## Edge placement error from the local image slope

An i-line stepper with wavelength $\lambda=$ 365 nm prints square contact holes with a target width of 500 nm. The hole opens where the exposure, dose times image intensity $I$, exceeds a fixed threshold. The dose is set so that the model image puts the edge on target, at $x_e$, half the target width from the hole centre. In units of intensity the threshold is then $I(x_e)$.

**Result.** Let the true image be $I+\delta I$, and let $\Delta$ be the edge displacement, positive outward. The true edge satisfies

$$I(x_e+\Delta)+\delta I(x_e+\Delta)=I(x_e).$$

The intensity falls outward, so $dI/dx=-G$ at the edge with $G>0$. With $\delta I$ and its gradient both of first order in the error, the first-order terms give

$$\Delta=\frac{\delta I(x_e)}{G}.$$

For a fractional error $\varepsilon$, $\delta I=\varepsilon I$, this becomes

$$\Delta=\frac{\varepsilon}{S},\qquad S=\left|\frac{d\ln I}{dx}\right|_{x_e}=\frac{G}{I(x_e)}.$$

$S$ is the image log-slope. A fractional dose error has the same effect as $\varepsilon$. Opposite edges both move by $\Delta$, so the width changes by $2\Delta$.

### A model image

The holes form a square array of assumed pitch $P=$ 1000 nm, twice the target width. The mask is thin, with opaque surroundings, and is lit coherently at normal incidence. Imaging is scalar, in air, with unit pupil transmission and an assumed numerical aperture of 0.5. All lengths are at wafer scale. Since $\lambda/P<\mathrm{NA}<\sqrt2\,\lambda/P$, the pupil passes the zero order and the four first orders along the axes, and blocks the rest.

For mask openings of width $w=fP$, the zero order has amplitude $a=f^2$ and each first order has amplitude $f\sin(\pi f)/\pi$. Write $b$ for twice the latter and $q=2\pi/P$. On the line $y=0$ through the hole centre,

$$I(x)=\left|a+b\,e^{-i\varphi}(1+\cos qx)\right|^2,\qquad \varphi=\frac{2\pi z}{\lambda}\left(1-\sqrt{1-\lambda^2/P^2}\right),$$

where $z$ is the defocus. At the edge $qx_e=\pi/2$. With $\rho=a/b$ and $C=\cos\varphi$,

$$I(x_e)=b^2(1+\rho^2+2\rho C),\qquad G=2qb^2(1+\rho C),$$

$$S=\frac{2q(1+\rho C)}{1+\rho^2+2\rho C},\qquad \rho=\frac{\pi f}{2\sin\pi f}.$$

### Question

In the base case the opening equals the target, the image is in focus, and the true intensity exceeds the model by 3 percent everywhere. How does $\Delta$ respond to each of these changes, made separately from the base case?

- **(a)** The error becomes a deficit of 6 percent.
- **(b)** The mask opening is widened to 600 nm, and the dose is reset to keep the model edge on target.
- **(c)** The image is defocused by 1000 nm, and the dose is again reset.
- **(d)** As in (c), but the error is additive: $\delta I$ keeps its base-case value at the edge and is uniform in $x$.

### Prediction by reasoning

**(a)** $S$ is unchanged. The displacement reverses sign and scales with the error: the hole shrinks.

**(b)** In focus $C=1$ and $S=2q/(1+\rho)$. The function $u/\sin u$ rises on $0<u<\pi$, because its derivative has the sign of $\sin u-u\cos u$, which starts at zero and has the positive derivative $u\sin u$. A wider opening therefore raises $\rho$, lowers $S$ and increases $\Delta$. Resetting the dose does not restore the log-slope, since a constant factor in $I$ cancels from $S$.

**(c)** Defocus lowers $C$. Differentiation gives

$$\frac{dS}{dC}=\frac{2q\rho(\rho^2-1)}{(1+\rho^2+2\rho C)^2}.$$

For $f=1/2$, $\rho=\pi/4<1$, so $S$ rises as $C$ falls. Defocus reduces the slope $G$, but it reduces the edge intensity by a larger factor. The displacement from a fractional error decreases.

**(d)** Now $\delta I$ is fixed and $G$ alone matters. Since $G$ falls, the displacement increases, by the factor $(1+\rho)/(1+\rho C)$. The dose multiplies $I$ and $\delta I$ alike and cancels.

### Calculation

The base case has $S=$ 7.04 µm⁻¹. The wider opening gives 6.31 µm⁻¹. For the defocused image $C=$ 0.374, and $S=$ 7.38 µm⁻¹. The last column solves the threshold condition without linearisation.

| Case | $\Delta$, first order (nm) | $\Delta$, full solution (nm) |
|---|---:|---:|
| Base | 4.26 | 4.17 |
| (a) Deficit | −8.52 | −8.93 |
| (b) Wider opening | 4.75 | 4.65 |
| (c) Defocus, fractional error | 4.07 | 3.99 |
| (d) Defocus, additive error | 5.88 | 5.97 |

All four predicted signs are confirmed. Relative to the base case, the first-order displacement changes by a factor of 1.12 in (b), 0.954 in (c) and 1.38 in (d). The largest relative difference between the two columns is 4.6 percent.

Cases (c) and (d) share one image and differ in the kind of error. A fractional error calls for $S$, an additive error for $G$, and here defocus moves the two displacements in opposite directions.

The first-order edge displacement $\Delta$ is plotted against the defocus $z$ for both kinds of error, with the mask opening fixed at 500 nm, the pitch at 1000 nm and the in-focus error at 3 percent, and with the dose reset at each defocus. The curves start together at the base case and separate as defocus grows, the additive one rising much more than the fractional one falls. Their right-hand ends are cases (c) and (d).

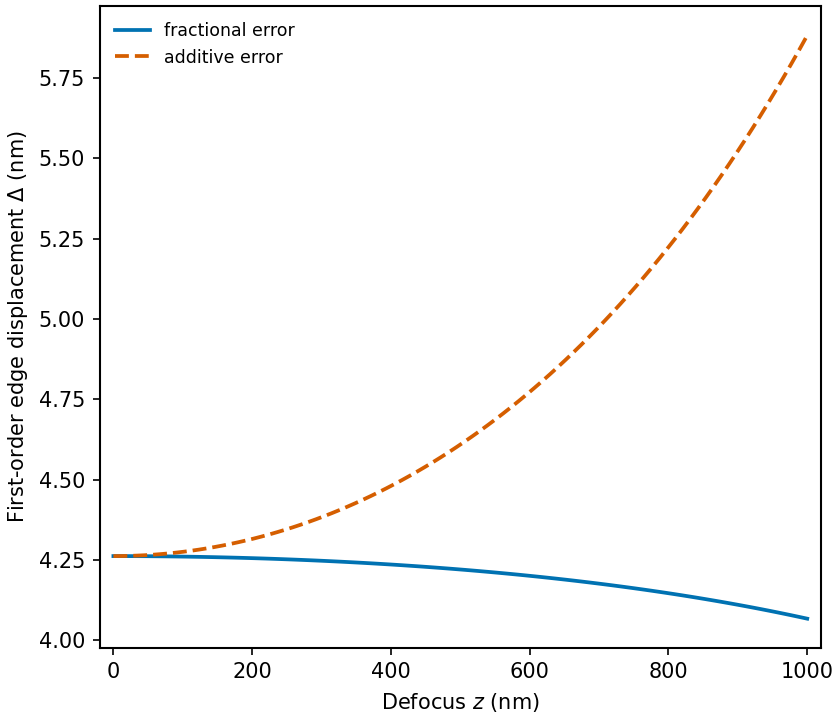

